# Planarisation length from a periodic density mask: solution key

**Question.** An oxide film covers metal lines on a flat base. Its surface has raised areas above the lines and low areas above the spaces. The area density of raised surface varies sinusoidally along one direction of the wafer. After polishing on a stacked pad, the film thickness keeps a variation with the period of the mask. Find the planarisation length of the pad from the range of this variation by two independent methods, state what each method assumes, and evaluate the result. (25 marks)

**Data of the exercise.**

| Quantity | Symbol | Value |
|---|---|---|
| Density period | $\lambda$ | 20 mm |
| Mean raised density | $\rho_0$ | 0.5 |
| Density range, maximum minus minimum | $\Delta\rho$ | 0.4 |
| Initial step height, equal to the line height | $h_0$ | 800 nm |
| Initial thickness in the spaces | $b_0$ | 1600 nm |
| Polishing time | $t_f$ | 240 s |
| Post-polish thickness range, maximum minus minimum | $R$ | 120 nm |

The polishing rate of an unpatterned film is an assumed parameter of the model, $K=$ 3 nm/s.

**Conventions.** The mask density is

$$\rho(x)=\rho_0+\frac{\Delta\rho}{2}\cos kx,\qquad k=\frac{2\pi}{\lambda}.$$

It is the fraction of raised surface in a cell that holds many lines and is small against $\lambda$. The pad responds to an effective density, which is the mask density averaged with the normalised kernel

$$G(u,v)=\frac{1}{2\pi\sigma^2}\exp\!\left(-\frac{u^2+v^2}{2\sigma^2}\right).$$

The planarisation length is here defined as $\sigma$, the standard deviation of this kernel along each axis. Thickness is measured from the flat base, at sites in the spaces. Both $R$ and $\Delta\rho$ are full ranges, not amplitudes.

**Result to be derived.**

$$\boxed{\;\sigma=\frac{\lambda}{\pi\sqrt2}\,\sqrt{\ln\frac{h_0\,\Delta\rho}{R}}\;},\qquad 0<R\le h_0\,\Delta\rho .$$

## Part (a). First derivation: convolution and a two-stage polish (8 marks)

**Step 1: average the density (4 marks).** The effective density is

$$\rho_e(x)=\int_{-\infty}^{\infty}\!\int_{-\infty}^{\infty}G(u,v)\,\rho(x-u)\,du\,dv .$$

The mask density does not depend on $v$, so the integral over $v$ leaves the one-dimensional Gaussian

$$g(u)=\frac{1}{\sigma\sqrt{2\pi}}\,e^{-u^2/(2\sigma^2)} .$$

The constant $\rho_0$ is unchanged, because $g$ has unit area. For the cosine, write

$$\cos k(x-u)=\cos kx\cos ku+\sin kx\sin ku .$$

The second term is odd in $u$ and integrates to zero against the even function $g$. Therefore

$$\rho_e(x)=\rho_0+\frac{\Delta\rho}{2}\,A\cos kx,\qquad A=\int_{-\infty}^{\infty}g(u)\cos ku\,du .$$

Since $g(u)\sin ku$ is odd, $A$ is also the integral of $g(u)e^{iku}$. Completing the square in the exponent gives

$$-\frac{u^2}{2\sigma^2}+iku=-\frac{(u-i\sigma^2k)^2}{2\sigma^2}-\frac{\sigma^2k^2}{2}.$$

With $w=u-i\sigma^2k$, the remaining integral of $e^{-w^2/(2\sigma^2)}$ runs along a line parallel to the real axis. The integrand is analytic everywhere. On the vertical sides of a rectangle at $\mathrm{Re}\,w=\pm X$ its modulus is at most $e^{-(X^2-\sigma^4k^2)/(2\sigma^2)}$, which tends to zero as $X\to\infty$. By Cauchy's theorem the line may be moved to the real axis, where the integral equals $\sigma\sqrt{2\pi}$. Hence

$$A=e^{-\sigma^2k^2/2}=e^{-2\pi^2\sigma^2/\lambda^2}.$$

**Step 2: follow the surface through the polish (3 marks).** Preston's law sets the removal rate proportional to the local pressure. In the first stage the pad presses on the raised areas alone. They carry the whole load, so their pressure is the nominal pressure divided by $\rho_e$, and the rates are

$$r_u=\frac{K}{\rho_e}\quad\text{(raised)},\qquad r_d=0\quad\text{(low)}.$$

The raised surface starts at $b_0+h_0$ and reaches the low surface at the clearing time

$$t_c(x)=\frac{h_0\,\rho_e(x)}{K}.$$

At that moment the local surface is flat at height $b_0$. In the second stage the pressure is the nominal one, and the whole surface recedes at the rate $K$. For a polishing time $t_f$ no shorter than the largest $t_c$,

$$z(x)=b_0-K\,[t_f-t_c(x)]=b_0-Kt_f+h_0\,\rho_e(x).$$

The sites of high density clear later. They spend less time in the second stage and end thicker.

**Step 3: take the range and invert (1 mark).** The terms $b_0$ and $Kt_f$ are the same at every site and drop out of the range. The cosine runs from $-1$ to $1$, so

$$R=z_{\max}-z_{\min}=h_0\,\Delta\rho\,e^{-2\pi^2\sigma^2/\lambda^2}.$$

Taking the logarithm,

$$\frac{2\pi^2\sigma^2}{\lambda^2}=\ln\frac{h_0\,\Delta\rho}{R},$$

and the non-negative root for $\sigma$ is the boxed result. The logarithm is non-negative when $R\le h_0\Delta\rho$; equality corresponds to $\sigma=0$.

## Part (b). Second derivation: diffusion and a height balance (8 marks)

This route evaluates no Gaussian integral with a complex exponent, and it does not follow the two stages of the polish. It finds the damping from a differential equation in the kernel width, and the thickness from a quantity that falls at the same rate everywhere.

**Step 1: let the kernel width grow (4 marks).** Put $s=\sigma^2$ and write the kernel along $x$ as

$$g_s(u)=\frac{1}{\sqrt{2\pi s}}\,e^{-u^2/(2s)} .$$

Its derivatives are

$$\frac{\partial g_s}{\partial s}=\left(\frac{u^2}{2s^2}-\frac{1}{2s}\right)g_s,\qquad \frac{\partial^2 g_s}{\partial u^2}=\left(\frac{u^2}{s^2}-\frac1s\right)g_s ,$$

so the kernel obeys a diffusion equation in which $s$ plays the part of time:

$$\frac{\partial g_s}{\partial s}=\frac12\,\frac{\partial^2 g_s}{\partial u^2}.$$

Let $C(s)$ be the factor by which averaging multiplies the cosine,

$$C(s)=\int_{-\infty}^{\infty}g_s(u)\cos ku\,du .$$

For $s$ in any closed interval of positive values, $\partial g_s/\partial s$ is bounded by an integrable function of $u$, so the derivative may be taken under the integral:

$$\frac{dC}{ds}=\frac12\int_{-\infty}^{\infty}\frac{\partial^2 g_s}{\partial u^2}\cos ku\,du .$$

Integrate by parts twice. The boundary terms vanish because $g_s$ and its first derivative tend to zero at large $|u|$. The two steps are

$$\int g_s''\cos ku\,du=k\int g_s'\sin ku\,du=-k^2\int g_s\cos ku\,du ,$$

where primes denote derivatives with respect to $u$. Thus

$$\frac{dC}{ds}=-\frac{k^2}{2}\,C .$$

The starting value follows from the substitution $u=\sqrt s\,v$, which turns the integral into the average of $\cos(k\sqrt s\,v)$ over a Gaussian of unit width. The integrand is bounded by that Gaussian, so the limit $s\to0$ may be taken inside, and $C\to1$. The solution is

$$C(s)=e^{-k^2s/2},\qquad\text{that is,}\qquad C=e^{-2\pi^2\sigma^2/\lambda^2}.$$

The range of the effective density is therefore $\Delta\rho\,C$.

**Step 2: find what falls uniformly (3 marks).** Let $a(x,t)$ be the height of the raised surface and $b(x,t)$ that of the low surface. Both may now carry load. Their pressures $p_u$ and $p_d$ share the nominal pressure $p$ according to

$$\rho_e\,p_u+(1-\rho_e)\,p_d=p .$$

With Preston's law the rates share the unpatterned rate in the same way:

$$\rho_e\,r_u+(1-\rho_e)\,r_d=K(t).$$

Here $K$ may vary in time, provided that it is the same at all sites. Define the weighted height

$$H(x,t)=\rho_e\,a+(1-\rho_e)\,b .$$

Since $\rho_e$ does not change in time, and the heights fall at the rates $r_u$ and $r_d$,

$$\frac{\partial H}{\partial t}=-\rho_e\,r_u-(1-\rho_e)\,r_d=-K(t).$$

The weighted height falls equally fast at every site, however the load is divided between raised and low areas. At the start $a=b_0+h_0$ and $b=b_0$, which gives $H=b_0+\rho_eh_0$. At the end the local steps are gone, $a=b=z$, which gives $H=z$. Hence

$$z(x)=b_0+h_0\,\rho_e(x)-\int_0^{t_f}K(t)\,dt .$$

**Step 3: combine (1 mark).** The integral is common to all sites, so the thickness range is $h_0$ times the range of the effective density:

$$R=h_0\,\Delta\rho\,C=h_0\,\Delta\rho\,e^{-2\pi^2\sigma^2/\lambda^2}.$$

Solving for the non-negative $\sigma$ gives the boxed result again.

**Check with a pad that touches the low areas.** Take constant $K$ and let the low areas recede at $fK$ before clearing, with $0\le f<1$. The shared load then requires

$$r_u=\frac{K\,[1-(1-\rho_e)f]}{\rho_e},\qquad r_u-r_d=\frac{K(1-f)}{\rho_e}.$$

The step clears at $t_c=h_0\rho_e/[K(1-f)]$, and the final height is

$$z=b_0-fKt_c-K(t_f-t_c)=b_0-Kt_f+h_0\rho_e .$$

The fraction $f$ lengthens the time to clear but cancels from the final thickness, as the balance requires.

## Part (c). What each route assumes (4 marks)

**Both routes (2 marks)** use these premises:

- The density pattern is sinusoidal and continues over the whole plane, so no wafer edge enters the average.
- The kernel is Gaussian with the same $\sigma$ along both axes, and $\sigma$ stays fixed during the polish.
- The raised density does not change as the steps are worn down, which means vertical step walls.
- The initial step height $h_0$ and the initial low height $b_0$ are the same at all sites.
- Removal follows Preston's law, with the same unpatterned rate at all sites.
- Polishing continues until every local step is gone and stops above the metal lines.
- The thickness readings include the sites of greatest and least density.

**The first route (1 mark)** further assumes that the low areas are not polished before the local step has cleared, and that $K$ is constant in time. In return it gives the clearing time at each site. Its evaluation of the damping factor rests on Cauchy's theorem.

**The second route (1 mark)** replaces these two assumptions by the load balance between raised and low areas. It allows any division of the load that removes the steps by the end, and any common time dependence of $K$. It does not give the clearing time unless the division of the load is specified. Its evaluation of the damping factor rests on the diffusion equation obeyed by the Gaussian.

## Part (d). Evaluation (5 marks)

**Planarisation length (2 marks).** Without lateral averaging the range would be $h_0\Delta\rho=$ 320 nm. The logarithm in the result is

$$\Lambda=\ln\frac{h_0\,\Delta\rho}{R},$$

with the value 0.981. The planarisation length is

$\sigma=$ **4.46 mm**.

If the pad is described instead by the root-mean-square radial distance of the two-dimensional kernel, the variances along the two axes add. That length is $\sqrt2\,\sigma=$ 6.30 mm.

**Check of the polishing conditions (1 mark).** The first route, with the assumed rate $K$, gives the following values at the two extreme sites.

| Site | Effective density | Clearing time (s) | Final thickness (nm) |
|---|---|---|---|
| Density maximum | 0.575 | 153 | 1340 |
| Density minimum | 0.425 | 113 | 1220 |

Both clearing times are shorter than $t_f$, and both final thicknesses exceed the line height $h_0$. The polish therefore ends after the last step has cleared and above the metal. The difference of the final thicknesses reproduces $R$.

**Effect of a reading error (1 mark).** Differentiating $\sigma$ at fixed $\lambda$, $h_0$ and $\Delta\rho$ gives

$$\frac{d\sigma}{\sigma}=-\frac{1}{2\Lambda}\,\frac{dR}{R}.$$

A larger residual range means a shorter planarisation length. If the range is uncertain by 5 nm either way, a value given for this exercise, $\sigma$ lies between 4.36 mm and 4.55 mm.

**Choice of period (1 mark).** For a given pad and a given absolute error $\delta R$, the first-order error of $\sigma$ is

$$|\delta\sigma|=\frac{\sigma\,\delta R}{2\Lambda R}=\frac{\sigma\,\delta R}{2h_0\Delta\rho}\,\frac{e^{\Lambda}}{\Lambda},\qquad \Lambda=\frac{2\pi^2\sigma^2}{\lambda^2}.$$

The derivative of $e^\Lambda/\Lambda$ is $e^\Lambda(\Lambda-1)/\Lambda^2$. It is negative below $\Lambda=1$ and positive above, so the error is least at $\Lambda=1$, or

$$\lambda=\pi\sqrt2\,\sigma .$$

For the $\sigma$ found here this period is 19.8 mm.

How much precision is lost if the mask period differs from this optimum? The plot shows the first-order error $|\delta\sigma|$ against $\lambda$ for a pad with $\sigma=$ 4.46 mm, with $\delta R=$ 5 nm and $h_0\Delta\rho=$ 320 nm held fixed. The error changes little near the minimum and rises on both sides, more steeply towards short periods.

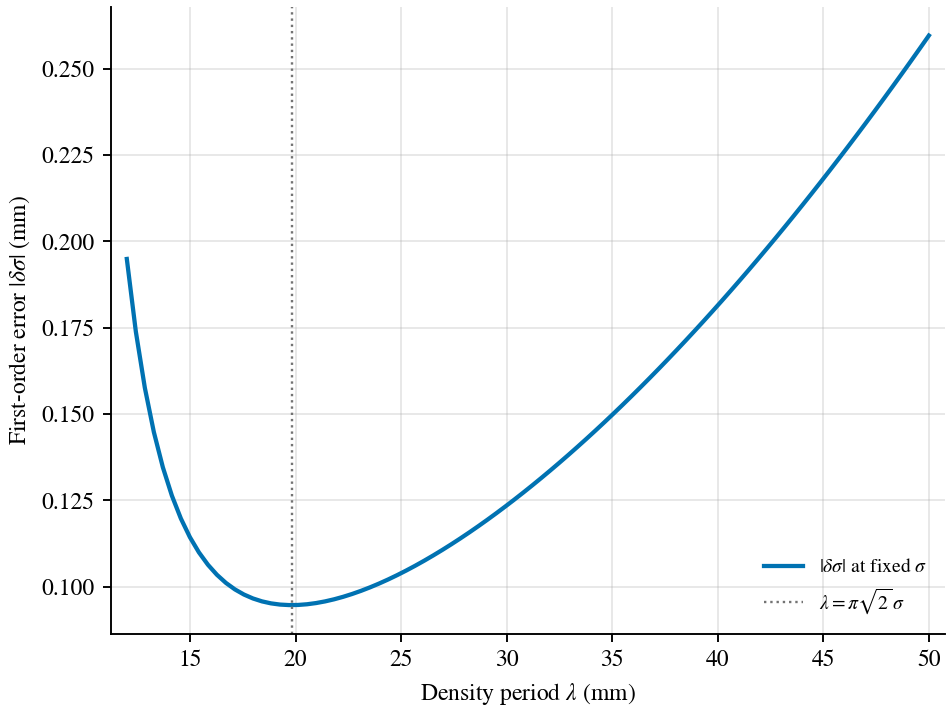

**Marking note.** An answer that inserts the thickness amplitude $R/2$ but keeps the full density range $\Delta\rho$ adds $\ln2$ to the logarithm. It gives 5.82 mm and loses one of the two marks for the planarisation length.